QUESTION

Can one switching-current peak give the Kolmogorov–Avrami–Ishibashi exponent without a fit?

I am analysing polarization reversal in an Al0.7Sc0.3N capacitor after a voltage step. The transient is steep: little current at first, then a narrow peak. As illustrative readings, take a peak current i_max = 11 mA at t_max = 1.16 μs, and a total switched charge of 5 nC. I want to describe it by the Kolmogorov–Avrami–Ishibashi (KAI) law for the switched fraction,

f(t) = 1 − exp[−(t/t₀)ⁿ].   (1)

Can I get n from these three readings without fitting t₀? What is the smallest model in which this can be solved by hand, and how does it relate to a whole film?

ANSWER

Yes. If (1) holds with n > 1, then

G ≡ i_max t_max/(2PₛA) = (n − 1) exp[−(n − 1)/n].   (2)

The right side contains no t₀ and increases strictly with n, so one transient fixes n. Your readings give G = 2.552 and n = 7.02. The smallest model that produces (2) is one site with two levels and a switching rate that grows as a power of time.

1. Premises and conventions

A is the electrode area and Pₛ is the magnitude of the spontaneous polarization along the film normal. The film starts entirely at −Pₛ and ends entirely at +Pₛ. The voltage is applied at t = 0 and then held constant, and the t in (1) is counted from that instant. There is no back-switching.

The current i is the switching current, with dielectric charging and leakage subtracted, and it is counted positive. The mean polarization is Pₛ(2f − 1), so

i = Q df/dt,   Q = 2PₛA.   (3)

Since f runs from 0 to 1, Q is the time integral of i. The denominator of (2) therefore comes from the same transient as the numerator, and Pₛ and A need not be known separately.

2. One site with two levels

Let a site be either unswitched or switched. Call p(t) the probability that it is still unswitched, with p(0) = 1, and k(t) the probability per unit time that an unswitched site flips. Then

dp/dt = −k(t) p,   p = exp(−H),   H(t) = ∫₀ᵗ k(s) ds.   (4)

Let the site carry the whole charge Q, and take f and i to be averages over repeated trials. Then f = 1 − p and

i = Q k p.

The current is a rate multiplied by the probability that the site is still available. With a constant k it falls from t = 0 onward, so a peak at a later time requires a rate that rises.

Take first a linear rise, k = ct, with c a positive constant:

p = exp(−ct²/2),
i = Q ct exp(−ct²/2),
di/dt = Q c (1 − ct²) exp(−ct²/2).

The maximum is at t_max = 1/√c and has the height i_max = Q √c exp(−1/2). Multiplying c by four doubles the height and halves the peak time, and their product does not change:

i_max t_max/Q = exp(−1/2) = 0.607.

This is (2) for n = 2.

Now take any power, k = c tⁿ⁻¹ with real n > 1. Equation (4) gives

H = c tⁿ/n = (t/t₀)ⁿ,   t₀ = (n/c)^(1/n),

which is the KAI law (1). This rate obeys two identities,

k t = nH,   t dk/dt = (n − 1) k.

Differentiating i = Qkp and using both gives

di/dt = Q (dk/dt − k²) p = (i/t)(n − 1 − nH).   (5)

H increases from 0 to infinity, so the last bracket changes sign once, from positive to negative. There is a single maximum. Marking values at the peak with a star,

H* = (n − 1)/n,
t_max = t₀ [(n − 1)/n]^(1/n),
f* = 1 − exp[−(n − 1)/n].   (6)

At any time, i t/Q = k t p = nH exp(−H). At the peak nH* = n − 1, and so

i_max t_max/Q = (n − 1) exp[−(n − 1)/n],

which proves (2). The factor n − 1 is the rate at the peak multiplied by the peak time. The exponential is the probability that the site has survived until then.

Some values of (2) and (6):

n = 2:   G = 0.607,   t_max/t₀ = 0.707,   f* = 0.393
n = 3:   G = 1.03,   t_max/t₀ = 0.874,   f* = 0.487
n = 5:   G = 1.80,   t_max/t₀ = 0.956,   f* = 0.551
n = 7:   G = 2.55,   t_max/t₀ = 0.978,   f* = 0.576
n = 10:  G = 3.66,   t_max/t₀ = 0.990,   f* = 0.593

The model cannot be made smaller, since switching needs two levels. Nor can the rising rate be traded for a finite number of extra levels with constant rates. If the starting level of such a scheme has the total exit rate K, the probability of not having left it is exp(−Kt), so 1 − f ≥ exp(−Kt). For n > 1 the KAI law violates this inequality at all times beyond (K t₀ⁿ)^(1/(n − 1)).

3. Getting n from G

The logarithmic derivative of (2) is

d(ln G)/dn = 1/(n − 1) − 1/n² = (n² − n + 1)/[n²(n − 1)].   (7)

It is positive for n > 1. Also G → 0 as n → 1 and G → ∞ as n → ∞. Every positive G therefore belongs to one and just one n > 1.

The root can be bracketed in closed form. With e the base of natural logarithms, (2) reads eG = (n − 1) exp(1/n). For 0 < y < 1 one has 1 + y < exp(y) < 1/(1 − y). Setting y = 1/n gives n − 1/n < eG < n, that is,

eG < n < [eG + √(e²G² + 4)]/2.   (8)

The width of this interval is the reciprocal of its upper end, so it narrows as the transient gets steeper.

The plot below shows G from (2) against n, together with the bounds n/e and (n − 1/n)/e that lead to (8); none of the three curves depends on t₀. The exact curve rises steadily from zero at n = 1 and becomes almost straight as the bounds close in on it. The horizontal line at your value, G = 2.552, therefore crosses it only once, at n = 7.02.

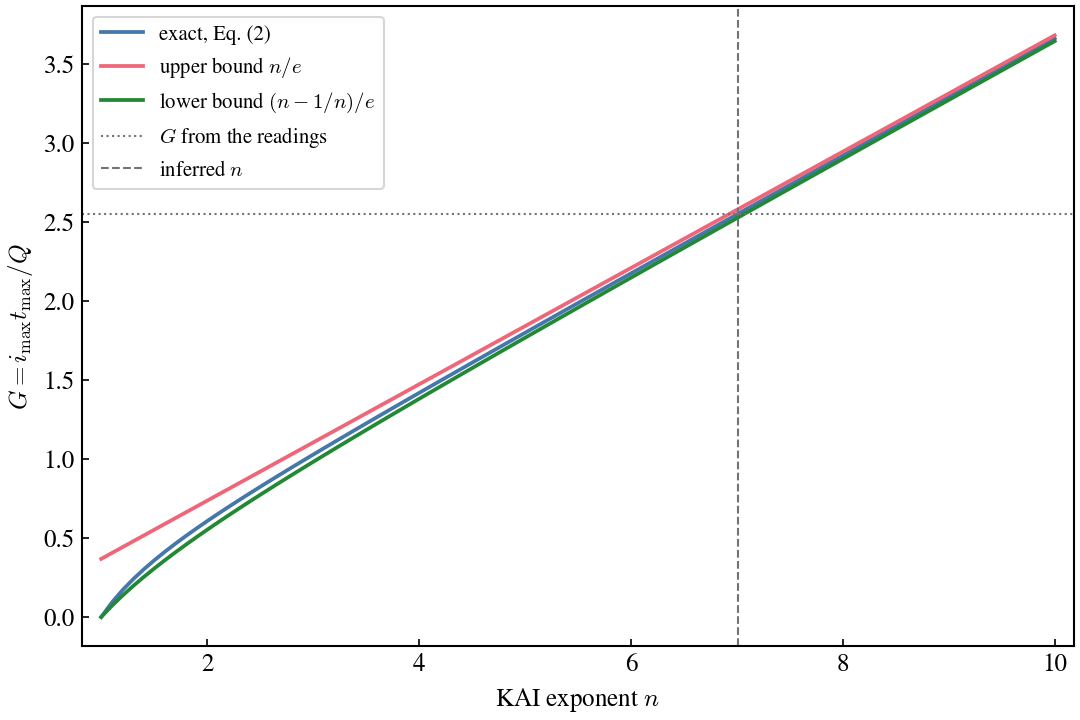

For your readings, G = 2.552, and (8) confines n between 6.94 and 7.08. Solving (2) numerically gives n = 7.02. The time constant then follows from (6) without a fit:

t₀ = t_max [n/(n − 1)]^(1/n) = 1.19 μs.

Equation (7) also gives the effect of reading errors. To first order,

δn/n = [n(n − 1)/(n² − n + 1)] δG/G,
δG/G = δi_max/i_max + δt_max/t_max − δQ/Q.

The factor in square brackets is less than 1, and here it is 0.977. An error of 1 % in G shifts n by 0.069.

4. The site as a point in a film

Consider a model film, unbounded and statistically uniform, in which A marks out the observed area. Nucleation attempts occur as a Poisson process in position and time, at a rate J(t) per unit area. Each starts a cylindrical domain that spans the thickness and whose radius grows at the constant speed v. An attempt on already switched material adds nothing, because its disc stays inside the older disc that covers it.

Pick a point. It is unswitched at time t if no attempt was made at any earlier time s within the distance v(t − s) of it. The mean number of such attempts is

H(t) = π v² ∫₀ᵗ J(s) (t − s)² ds,   (9)

and the Poisson probability of none is exp(−H). The point thus obeys (4) with k = dH/dt.

The mean switched area is the integral over A of the probability that each point has switched. That probability is the same everywhere, so the mean switched fraction is 1 − exp(−H), even though neighbouring points are correlated. The one-site model gives the mean current of the whole film.

If all nuclei are present at t = 0 with areal density ρ, then H = πρv²t². This is the linear-rate case of section 2, with c = 2πρv².

For a steeper transient, let J = J₁(t/τ)ʳ with r ≥ 0, where J₁ is the nucleation rate at a reference time τ. Expanding the square in (9) gives

∫₀ᵗ sʳ (t − s)² ds = tʳ⁺³ [1/(r + 1) − 2/(r + 2) + 1/(r + 3)]
= 2tʳ⁺³/[(r + 1)(r + 2)(r + 3)].

Hence H = (t/t₀)ⁿ with

n = r + 3,
t₀ = τ [(r + 1)(r + 2)(r + 3)/(2π J₁ v² τ³)]^(1/n).   (10)

A constant nucleation rate gives n = 3. Within this family, n > 3 means a nucleation rate that rises during the pulse, while the growth remains two-dimensional.

For a model of your capacitor, assume Pₛ = 100 μC/cm², A = 2500 μm², r = 4, τ = 1 μs and J₁ = 1000 μm⁻² μs⁻¹. The results below belong to this model and are not properties of Al0.7Sc0.3N. The charge is Q = 5 nC and the exponent is n = 7. Locating the maximum of i(t) numerically for three assumed wall speeds gives:

v = 0.1 m/s:   t₀ = 1.19 μs,   t_max = 1.16 μs,   i_max = 11.0 mA,   G = 2.546
v = 0.3 m/s:   t₀ = 0.868 μs,   t_max = 0.849 μs,   i_max = 15.0 mA,   G = 2.546
v = 1 m/s:   t₀ = 0.615 μs,   t_max = 0.602 μs,   i_max = 21.1 mA,   G = 2.546

From the first row to the last, the peak becomes higher and earlier by the same factor, 1.93. In each row G equals the value from (2), 6 exp(−6/7) = 2.546.

The first row reproduces your readings to within 1 %. It does not fix J₁ and v separately, because at given r and τ they enter (10) through the single product J₁v².

5. Comparison with a general switching curve

The cancellation of the time scale needs less than the KAI law. For any curve f = Φ(t/t₀) whose slope peaks at x* = t_max/t₀ > 0, the peak current is (Q/t₀)Φ′(x*). Thus G = x*Φ′(x*), which is free of t₀ whatever the shape Φ.

The conversion of G into n does depend on the shape. Any smooth increasing curve with f(0) = 0 and f < 1 can be written in the form (4) by defining H = −ln(1 − f) and k = dH/dt. The first equality in (5) still holds, so a peak at t > 0 satisfies dk/dt = k². Let ν = d(ln k)/d(ln t), evaluated at the peak. The peak condition becomes k t = ν, and therefore

G = ν (1 − f*).   (11)

The two-level site with a power-law rate is the case ν = n − 1 and 1 − f* = exp[−(n − 1)/n], for which (11) becomes (2).

For contrast, take three levels passed in sequence, with the same constant rate κ for both steps, and let the polarization flip in the second step. The first two levels have the probabilities exp(−κt) and κt exp(−κt), so

f = 1 − (1 + κt) exp(−κt),   i = Q κ² t exp(−κt).

This curve starts as (κt)²/2, like a KAI curve with n = 2. Its peak is at t_max = 1/κ, where ν = 1/2 and 1 − f* = 2/e. Equation (11) gives G = 1/e = 0.368, independent of κ. Inserting that into (2) returns n = 1.52, although the curve is not of the form (1) for any n. Since (2) returns an exponent for every positive G, obtaining one does not establish the KAI law.

6. A check from the same transient

The fraction f* is the charge passed before the peak divided by Q. Solving the last line of (6) for n gives a second value of the exponent,

n = 1/[1 + ln(1 − f*)],   0 < f* < 1 − 1/e.   (12)

If (1) holds, (2) and (12) must agree. For the three-level scheme they do not: (12) gives 1/ln 2 = 1.44, against 1.52 from (2).

Equation (12) has the slope dn/df* = n²/(1 − f*). At your exponent, an error of 0.01 in f* shifts n by 1.2 to first order, compared with 0.069 for the 1 % error in G. For a steep transient, then, take n from (2) and compare the f* that it predicts with the charge actually passed.

This comparison also tests the origin of time. Suppose that f stays zero until a delay t_d and then follows (1) with t − t_d in place of t. The current curve shifts without changing shape, so i_max, Q and f* stay the same. With t_max still counted from the voltage step, the apparent invariant is

G_app = G(n) t_max/(t_max − t_d),

where G(n) is the right side of (2). A delay raises G_app, and by (7) it raises the inferred exponent.

Your three readings are therefore also reproduced by n = 3 with t_d = 0.693 μs and t₀ = 0.534 μs. The charge passed before the peak separates the two descriptions. It is 2.43 nC for the delayed curve with n = 3, and 2.88 nC for the undelayed curve with n = 7.02.